\section{Twisted boundary conditions and twist averaging}

\subsection{Premises and conventions}

Let a crystal in $d$ dimensions have primitive vectors $\mathbf a_i$ and reciprocal vectors $\mathbf b_j$ with $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$. Independent electrons of mass $m_e$ and charge $-e$ move in a fixed, lattice-periodic potential $V(\mathbf r)$:
\begin{equation}
H=\frac{\mathbf p^2}{2m_e}+V(\mathbf r),\qquad \mathbf p=-i\hbar\nabla .
\label{eq:H}
\end{equation}
The finite sample is a supercell with edges $\mathbf L_i=N_i\mathbf a_i$, containing $N=\prod_i N_i$ primitive cells. Its wave functions obey the twisted boundary conditions
\begin{equation}
\psi(\mathbf r+\mathbf L_i)=e^{i\theta_i}\psi(\mathbf r),\qquad 0\le\theta_i<2\pi .
\label{eq:twist}
\end{equation}
Periodic conditions are $\theta_i=0$, antiperiodic ones $\theta_i=\pi$. The levels are spin degenerate, and the temperature $T$, the chemical potential $\mu$ and the potential $V$ are the same for every twist.

\subsection{The shifted mesh}

Define the translations $(T_i\psi)(\mathbf r)=\psi(\mathbf r+\mathbf a_i)$. They preserve condition \eqref{eq:twist}, are unitary on the supercell, and commute with one another and with $H$. The eigenfunctions of $H$ can therefore be chosen as simultaneous eigenfunctions of all $T_i$, with eigenvalues $\lambda_i$. Applying $T_i$ a total of $N_i$ times translates by $\mathbf L_i$, so \eqref{eq:twist} requires
\begin{equation}
\lambda_i^{N_i}=e^{i\theta_i}
\quad\Longrightarrow\quad
\lambda_i=\exp\!\left(i\,\frac{2\pi m_i+\theta_i}{N_i}\right),\qquad m_i=0,\dots,N_i-1 .
\end{equation}
Writing $\lambda_i=e^{i\mathbf k\cdot\mathbf a_i}$ and using $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$ gives
\begin{equation}
\mathbf k=\sum_i x_i\mathbf b_i,\qquad
x_i=\frac{1}{N_i}\left(m_i+\frac{\theta_i}{2\pi}\right).
\label{eq:mesh}
\end{equation}
The twist shifts the mesh rigidly. Raising $\theta_i$ by $2\pi$ raises $m_i$ by one and maps the mesh onto itself, up to a reciprocal lattice vector.

With $\psi=e^{i\mathbf k\cdot\mathbf r}u$, the function $u$ has the period of the lattice and satisfies
\begin{equation}
\left[\frac{(\mathbf p+\hbar\mathbf k)^2}{2m_e}+V(\mathbf r)\right]u_{n\mathbf k}=\varepsilon_n(\mathbf k)\,u_{n\mathbf k}.
\label{eq:cell}
\end{equation}
This is a problem on one primitive cell, in which $N_i$ and $\theta_i$ appear only through $\mathbf k$. The bands $\varepsilon_n(\mathbf k)$ are thus those of the infinite crystal; the supercell and its twist select the points at which they are sampled.

\subsection{Equivalence to a flux}

Let $\boldsymbol\kappa=\sum_i\theta_i\mathbf b_i/(2\pi N_i)$, so that $\boldsymbol\kappa\cdot\mathbf L_i=\theta_i$, and set $\psi=e^{i\boldsymbol\kappa\cdot\mathbf r}\chi$. Then $\chi(\mathbf r+\mathbf L_i)=\chi(\mathbf r)$. Since $\mathbf p\,e^{i\boldsymbol\kappa\cdot\mathbf r}\chi=e^{i\boldsymbol\kappa\cdot\mathbf r}(\mathbf p+\hbar\boldsymbol\kappa)\chi$, the function $\chi$ is an eigenfunction, at the same energy, of
\begin{equation}
H_\theta=\frac{(\mathbf p+\hbar\boldsymbol\kappa)^2}{2m_e}+V(\mathbf r).
\end{equation}
For charge $-e$ the kinetic momentum in a vector potential is $\mathbf p+e\mathbf A$. Hence $H_\theta$ describes electrons with periodic boundary conditions in the uniform, curl-free potential $\mathbf A=\hbar\boldsymbol\kappa/e$. Its line integral along the closed path $\mathbf L_i$ is the flux threading that loop:
\begin{equation}
\Phi_i=\int_0^{\mathbf L_i}\mathbf A\cdot d\mathbf l=\frac{\hbar\theta_i}{e}
\quad\Longrightarrow\quad
\theta_i=2\pi\,\frac{\Phi_i}{h/e}.
\label{eq:flux}
\end{equation}

\subsection{Averaging over all twists}

Let $\phi_{n\mathbf k}=e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}$ be normalized over one primitive cell. Because $|\phi_{n\mathbf k}|^2$ is lattice periodic, the state normalized over the supercell is $\phi_{n\mathbf k}/\sqrt N$. With the Fermi function $f(\varepsilon)$, the quantities of interest all have the form
\begin{equation}
A_\theta=\frac1N\sum_{\mathbf k}F(\mathbf k),
\label{eq:A}
\end{equation}
where the sum runs over the mesh \eqref{eq:mesh} and $F$ is
\begin{equation}
\begin{aligned}
&2\sum_n g(\varepsilon_n(\mathbf k)) &&\text{for the density of states,}\\
&2\sum_n f(\varepsilon_n(\mathbf k))\,|\phi_{n\mathbf k}(\mathbf r)|^2 &&\text{for the electron density at }\mathbf r,\\
&2\sum_n \varepsilon_n(\mathbf k)\,f(\varepsilon_n(\mathbf k)) &&\text{for the energy per cell.}
\end{aligned}
\label{eq:F}
\end{equation}
In the first line $g$ is any continuous function that vanishes outside a bounded energy interval. The values $A_\theta=\int g(E)D_\theta(E)\,dE$ for all such $g$ determine the density of states $D_\theta(E)$ per cell.

Two properties of $F$ are needed. First, $\mathbf k$ and $\mathbf k+\mathbf G$, with $\mathbf G$ a reciprocal lattice vector, give the same eigenvalues $\lambda_i$ and so label the same set of states; therefore $F(\mathbf k+\mathbf G)=F(\mathbf k)$. Second, $F$ is taken to be bounded and continuous except on a set of measure zero, hence Riemann integrable. At $T=0$ this includes the premise that the surface $\varepsilon_n(\mathbf k)=\mu$ has measure zero.

Consider one direction $i$ with the other components of $\mathbf k$ held fixed. For given $m_i$, the variable $x_i$ in \eqref{eq:mesh} runs from $m_i/N_i$ to $(m_i+1)/N_i$ as $\theta_i$ runs from $0$ to $2\pi$, and $d\theta_i/2\pi=N_i\,dx_i$. Thus
\begin{equation}
\int_0^{2\pi}\frac{d\theta_i}{2\pi}\,\frac1{N_i}\sum_{m_i=0}^{N_i-1}F
=\sum_{m_i=0}^{N_i-1}\int_{m_i/N_i}^{(m_i+1)/N_i}F\,dx_i
=\int_0^1F\,dx_i .
\end{equation}
The intervals tile the unit interval without gap or overlap. Repeating the step for every direction, and using $d^dk=(2\pi)^d\,d^dx/\Omega$ with $\Omega$ the volume of the primitive cell, gives
\begin{equation}
\int\frac{d^d\theta}{(2\pi)^d}\,A_\theta
=\int_{[0,1]^d}F\,d^dx
=\frac{\Omega}{(2\pi)^d}\int_{\rm BZ}F(\mathbf k)\,d^dk .
\label{eq:average}
\end{equation}
The periodicity of $F$ allows the cell spanned by the $\mathbf b_i$ to be replaced by the Brillouin zone (BZ).

The infinite crystal is the limit of \eqref{eq:A} for all $N_i\to\infty$ at fixed twist. The sum is then a Riemann sum with cell volume $1/N$ in the variables $x_i$, and it converges to the same integral. Under the stated premises, the twist average for any finite $N$ therefore equals the infinite-crystal density of states, electron density and energy per cell.

Fixed $\mu$ enters because $F$ must be one function for all twists. If the electron number were prescribed separately at each twist, $\mu$ could vary with $\theta$, and the pieces joined in the tiling step could belong to different functions.

A finite set of twists has a similar meaning. For $\theta_i=2\pi s/M$ with $s=0,\dots,M-1$,
\begin{equation}
x_i=\frac{m_i+s/M}{N_i}=\frac{m_iM+s}{N_iM},
\label{eq:finite}
\end{equation}
and $m_iM+s$ takes each value from $0$ to $N_iM-1$ once. The average over these $M$ twists equals the result of a periodic supercell $M$ times as long in direction $i$.

\subsection{Illustration: an eight-site half-filled chain}

Take as a model a row of identical donors in a semiconductor, with spacing $a$, one hydrogen-like orbital and one electron per donor. The orbitals are orthonormal, the on-site energy is the zero of energy, and nearest neighbours are coupled by $-t$ with an assumed $t=$ 5 meV. The amplitudes obey
\begin{equation}
-t\,(c_{j+1}+c_{j-1})=\varepsilon c_j,\qquad c_{j+8}=e^{i\theta}c_j .
\end{equation}
Inserting $c_j=e^{ikaj}$ gives
\begin{equation}
\varepsilon(k)=-2t\cos ka,\qquad ka=\frac{2\pi m+\theta}{8}.
\end{equation}
The average \eqref{eq:average} applies, since its proof uses only the mesh and the properties of $F$.

Let $T\to0$ at $\mu=0$. For $0<\theta<2\pi$ the levels with $\varepsilon<0$ are $m=-2,-1,0,1$, which hold eight electrons. At $\theta=0$ three levels lie below $\mu$ and two lie at $\mu$, where $f=1/2$; the number is again eight. The chain is thus half filled at every twist.

To sum the energies, multiply each cosine by $2\sin(\pi/8)$ and use
\begin{equation}
2\sin\frac{\pi}{8}\cos\frac{\theta+2\pi m}{8}
=\sin\frac{\theta+2\pi m+\pi}{8}-\sin\frac{\theta+2\pi m-\pi}{8}.
\end{equation}
The sum over $m$ telescopes to $\sin[(\theta+3\pi)/8]-\sin[(\theta-5\pi)/8]=2\cos[(\theta-\pi)/8]$. The energy per site is therefore
\begin{equation}
E(\theta)=\frac28\sum_{m=-2}^{1}\left(-2t\cos\frac{\theta+2\pi m}{8}\right)
=-\frac t2\,\frac{\cos[(\theta-\pi)/8]}{\sin(\pi/8)} .
\label{eq:E}
\end{equation}
It also holds at $\theta=0$, where the levels at $\mu$ contribute zero energy. Its average over all twists is
\begin{equation}
\int_0^{2\pi}\frac{d\theta}{2\pi}\,E(\theta)
=-\frac{t}{2\sin(\pi/8)}\,\frac{8}{\pi}\sin\frac{\pi}{8}
=-\frac{4t}{\pi},
\end{equation}
while the infinite chain gives directly
\begin{equation}
2\int_{-\pi/2}^{\pi/2}\frac{d(ka)}{2\pi}\,(-2t\cos ka)=-\frac{4t}{\pi}.
\end{equation}

The numerical energies per site are:
\begin{center}
\begin{tabular}{ll}
Boundary condition & Energy per site (meV)\\
\hline
Periodic, $\theta=0$ & −6.036\\
Antiperiodic, $\theta=\pi$ & −6.533\\
Mean of these two & −6.284\\
All twists, or infinite chain & −6.366
\end{tabular}
\end{center}
By \eqref{eq:flux}, the antiperiodic case corresponds to a flux $h/2e$ of 2.07 × 10⁻¹⁵ V\,s through the closed chain. The periodic energy lies above the infinite-chain value and the antiperiodic energy below it. Their mean, which by \eqref{eq:finite} is the energy per site of a periodic chain of twice the length, lies closer to that value than either, and the average over all twists equals it.

The plot below shows the energy per site \eqref{eq:E} of the half-filled eight-site chain against the twist, for $T\to0$, $\mu=0$ and $t=$ 5 meV. The curve is highest for periodic and lowest for antiperiodic conditions, and it crosses the infinite-chain value at two twists in between. The horizontal line for the mean of the periodic and antiperiodic energies lies slightly above that value.

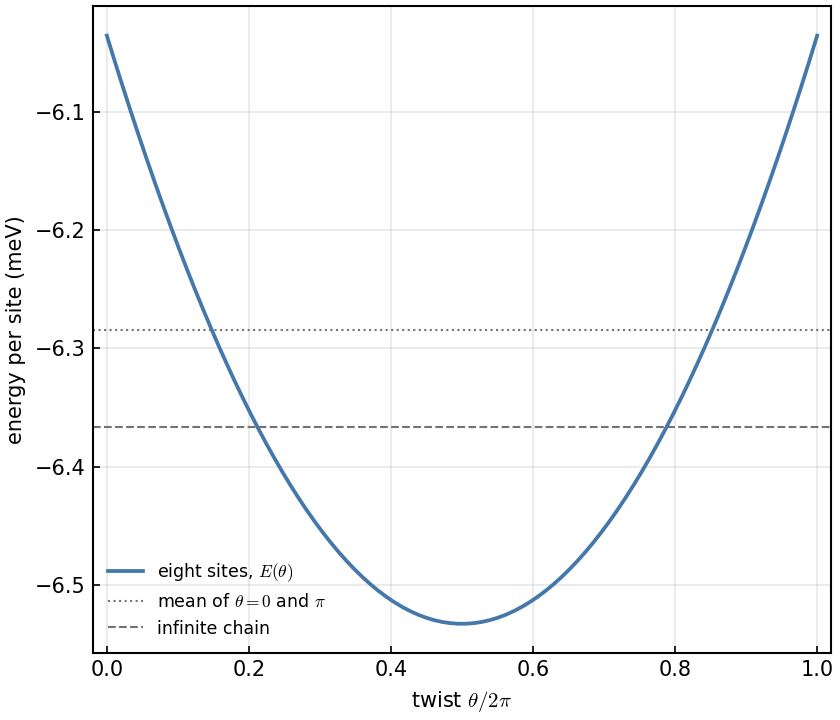

